Ligand balance between hydroxyl coverage and metal uptake

STATEMENT

A precursor MLₙ, with one metal atom M and n identical monovalent ligands L, reacts with a hydroxylated oxide surface. After the exposure and purge the surface holds N_L ligands per area, and ligand exchange has consumed N_OH hydroxyls per area. The metal uptake per area is

N_M = (N_L + N_OH)/n.   (1)

Under the premises below, (1) keeps this form when some precursor adsorbs dissociatively on oxide bridges. N_L then includes the ligands bound to substrate atoms as well as those bound to deposited metal.

CONVENTIONS AND PREMISES

All quantities N are numbers per unit area of the same surface. N_M counts metal atoms delivered by the precursor, not metal atoms already in the substrate. N_OH counts consumed hydroxyls, not those that remain. S and S′ denote substrate atoms, and (g) and (ads) denote gas and adsorbed species.

P1. Before the exposure the surface carries no ligand L, no metal from the precursor and no adsorbed water.

P2. Metal arrives as MLₙ. If a delivered metal atom leaves again, it leaves as intact MLₙ.

P3. Apart from departure in intact MLₙ, a ligand leaves the surface as HL. The hydrogen comes from a surface hydroxyl, and each HL consumes one hydroxyl. HL is removed and does not react back.

P4. Ligands remaining on the surface are whole. They may be bound to deposited metal or to substrate atoms.

P5. The surface reactions are the steps (a) to (d) below and reactions whose net result is a sum of such steps.

Saturation is not among the premises. It specifies the state in which the surface is counted.

ELEMENTARY STEPS

The proof considers four kinds of step that change the counts:

(a) Molecular adsorption: MLₙ(g) ⇌ MLₙ(ads)
(b) Exchange at deposited metal: S–OH + M–L → S–O–M + HL(g)
(c) Exchange at a substrate atom: S–OH + S′–L → S–O–S′ + HL(g)
(d) Ligand transfer at an oxide bridge: S–O–S′ + M–L ⇌ S–O–M + S′–L

Dissociative adsorption on a bridge is the sum of (a) and (d):

MLₙ(g) + S–O–S′ → S–O–MLₙ₋₁ + S′–L.   (2)

Adsorption with exchange of k ligands is (a) followed by k steps (b). If such a reaction takes place in one event, the counts change by the same amounts, because they depend on the initial and final species and not on the path between them.

PROOF

Let A be the net number of steps (a) per area, forward minus reverse. Let E₁ and E₂ be the numbers of steps (b) and (c) per area, and let B be the net number of steps (d) per area. Divide the retained ligands into L_M on deposited metal and L_S on substrate atoms, so that

N_L = L_M + L_S.   (3)

Step 1: metal. Each net step (a) adds one metal atom. Steps (b), (c) and (d) neither add nor remove metal. By P1 the initial count is zero, so

N_M = A.   (4)

Step 2: ligands on deposited metal. Each net step (a) adds n of them, each step (b) removes one, and each net step (d) moves one to a substrate atom. Hence

L_M = nA − E₁ − B.   (5)

Step 3: ligands on substrate atoms. Each net step (d) adds one and each step (c) removes one. Hence

L_S = B − E₂.   (6)

Step 4: hydroxyls. Steps (b) and (c) each consume one hydroxyl by exchange, while (a) and (d) consume none. Hence

N_OH = E₁ + E₂.   (7)

Step 5: sum. Adding (5) and (6) cancels B, because a transfer changes the place of a ligand and not the number of ligands:

N_L = nA − (E₁ + E₂).   (8)

Inserting (4) and (7) gives

N_L = nN_M − N_OH.   (9)

Adding N_OH to both sides and dividing by n gives (1). ∎

CONSEQUENCES

Role of the bridges. The cancellation of B leaves the form of (1) unchanged, but it does not make the uptake independent of dissociative adsorption. By (2), each additional precursor that adsorbs in this way, without exchange, raises N_M by 1 and N_L by n. The additional metal therefore enters (1) through N_L.

Incomplete ligand count. If L_M is used in place of N_L, equations (1) and (3) give

(L_M + N_OH)/n = N_M − L_S/n.   (10)

The uptake is then underestimated by L_S/n.

Ligands per metal atom. Dividing (9) by N_M, for N_M > 0, gives

N_L/N_M = n − N_OH/N_M.   (11)

The last term is the mean number of ligands released as HL per metal atom taken up. Since N_L cannot be negative, (9) also gives N_OH ≤ nN_M.

Hydroxyls from two counts. If no hydroxyl is formed or lost except by exchange, then N_OH = H₀ − H₁, where H₀ and H₁ are the hydroxyl densities before and after the exposure.

NUMERICAL ILLUSTRATION: TRIMETHYLALUMINIUM ON SILICA

Consider a model silica surface dehydroxylated at 200 °C and then exposed to trimethylaluminium, Al(CH₃)₃. Here M = Al, L = CH₃, n = 3, S = Si and HL = CH₄. Premises P1 to P5 are adopted, and exchange is taken as the sole change in the hydroxyl count during the exposure.

The following densities are assumed model parameters; they are not calculated from the pretreatment temperature:

Hydroxyls before exposure: H₀ = 5 nm⁻²
Hydroxyls after exposure: H₁ = 0.5 nm⁻²
Methyl groups retained on Al and Si together: N_L = 5.5 nm⁻²

The consumed hydroxyl density is

N_OH = H₀ − H₁ = 4.50 nm⁻².

Equation (1) gives the aluminium uptake

N_Al = (N_L + N_OH)/3 = 3.33 nm⁻².

By (11), the surface retains 1.65 methyl groups per aluminium atom, and 1.35 methyl groups per aluminium atom have left as methane.

A count by surface species checks this uptake without using (1). Let the model surface contain three kinds of adsorption product:

x₁: Si–O–Al(CH₃)₂, formed by one exchange
x₂: (Si–O)₂AlCH₃, formed by two exchanges
y: the pair Si–O–Al(CH₃)₂ and Si–CH₃, formed by dissociation on a siloxane bridge

Here x₁, x₂ and y are densities, and each product contains one aluminium atom. Counting methyl groups and consumed hydroxyls gives

2x₁ + x₂ + 3y = N_L,
x₁ + 2x₂ = N_OH.

Twice the first equation minus the second, and twice the second minus the first, give

x₁ = [2(N_L − 3y) − N_OH]/3,
x₂ = [2N_OH − (N_L − 3y)]/3.

Two compositions with the same N_L and N_OH can now be compared. The value of y in the second is assumed.

Without dissociation, y = 0:
x₁ = 2.17 nm⁻², x₂ = 1.17 nm⁻²
Total aluminium: x₁ + x₂ + y = 3.33 nm⁻²

With dissociation, y = 0.5 nm⁻²:
x₁ = 1.17 nm⁻², x₂ = 1.67 nm⁻²
Total aluminium: x₁ + x₂ + y = 3.33 nm⁻²

Both totals equal the uptake from (1). The two totals N_L and N_OH thus fix the aluminium uptake but do not fix the share of dissociative adsorption.

The comparison of compositions with the same N_L and N_OH is extended in the figure to a continuous range of y, with N_L = 5.5 nm⁻² and N_OH = 4.50 nm⁻² held fixed. As y grows, x₁ falls and x₂ rises, while the total aluminium x₁ + x₂ + y stays at 3.33 nm⁻².

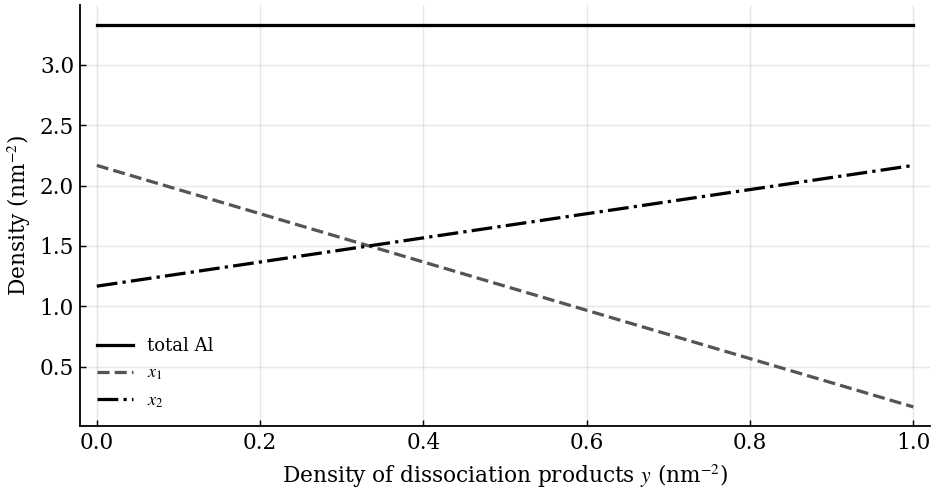

In the second composition L_S = y. Leaving out the methyl groups on silicon would give an apparent uptake of 3.17 nm⁻², which is too low by y/3 = 0.167 nm⁻², as (10) requires. With all retained methyl groups included, the aluminium uptake of the model surface is 3.33 nm⁻².